Dear colleague,

The drift formula for your curved filter duct assumes that the gyroradius is small compared with the radius of curvature. Here is what happens when that assumption is dropped.

The formula reads

v_d = m(v∥² + v⊥²/2)(R_c × B)/(q R_c² B²),

with R_c pointing from the centre of curvature to the particle. I model the bend by a static, curl-free field B = B₀R₀/R along φ, in right-handed cylindrical coordinates (R, φ, z), without electric field or collisions. Take q > 0; for q < 0, reverse z and use |q|.

**Where the assumption enters**

Let K = qB₀R₀/m, which is a speed. The Lorentz force gives

dv_z/dt = K v_R/R,
dv_R/dt = v_φ²/R − K v_z/R.

Multiplying the second equation by R gives d(R v_R)/dt = v_R² + v_φ² − K v_z. Over one full radial oscillation the left side averages to zero, so

⟨v_z⟩ = (⟨v_φ²⟩ + ⟨v_R²⟩)/K.

No small gyroradius has been used so far. Now let ε = v/K, with v the total speed. For v_φ = 0 this is the gyroradius divided by R, and it is the same at every R. If ε ≪ 1, R and v_φ hardly change during a turn and the transverse velocity rotates at the nearly steady rate K/R. Then ⟨v_R²⟩ = v⊥²/2, and the familiar formula follows.

**The first correction**

Set v_φ = 0 to isolate the gradient drift, and write v_z = v sin ψ, v_R = v cos ψ. The first equation of motion gives dψ/dt = K/R and, with R_g the radius where v_z = 0, R = R_g exp(ε sin ψ). The particle therefore spends more time at large R, and

⟨v_z⟩ = v ∫ sin ψ exp(ε sin ψ) dψ / ∫ exp(ε sin ψ) dψ,

both integrals running from 0 to 2π. Divided by 2π, they expand to (ε/2)(1 + ε²/8) and 1 + ε²/4, up to higher orders. Hence

⟨v_z⟩ = (εv/2)(1 − ε²/8 + …).

The first correction lowers the drift by the fraction ε²/8.

**Its size in the duct**

For a model duct I assume B₀ = 0.02 T on a centre line of radius R₀ = 15 cm, and a half-width a = 5 cm in the R direction. All particles below have v_φ = 0.

An electron with an assumed energy of 3 eV has ε = 0.00195. Its leading drift speed is 1000 m/s, and the fractional correction is 4.74 × 10⁻⁷.

For a singly charged carbon ion (12 amu) with an assumed energy of 20 eV, ε = 0.743, and ε²/8 would be 6.91 %. But its orbit runs from R_g exp(−ε) to R_g exp(ε). To fit between the walls it needs exp(2ε) ≤ (R₀ + a)/(R₀ − a), or

ε ≤ artanh(a/R₀) = 0.347.

This ion exceeds the limit, so it meets a wall before completing a gyration, and there is no averaged drift to correct. The largest carbon orbit that fits belongs to an energy of 4.35 eV. There ε²/8 is 1.50 %, while the full integrals give a reduction of 1.47 %.

The expansion of the two integrals for ⟨v_z⟩, cut off at the first correction ε²/8, is plotted here against ε together with the reduction from the full integrals, for v_φ = 0. The two curves nearly coincide up to the duct's limit ε = 0.347; further on, ε²/8 increasingly overstates the reduction. Beyond that limit the curves apply only to the same field without walls.

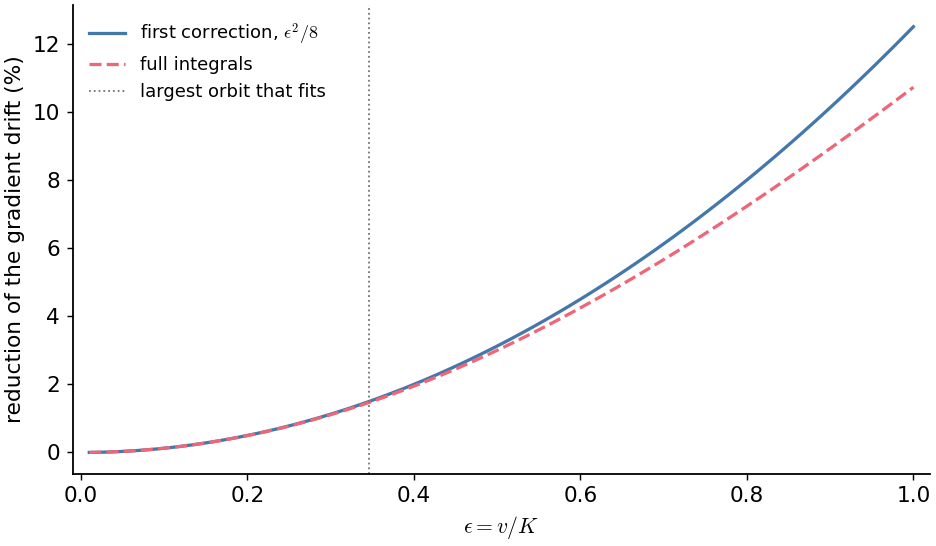

So in this model you can use the uncorrected gradient drift for the electron. For the 20 eV ion, follow the orbit itself.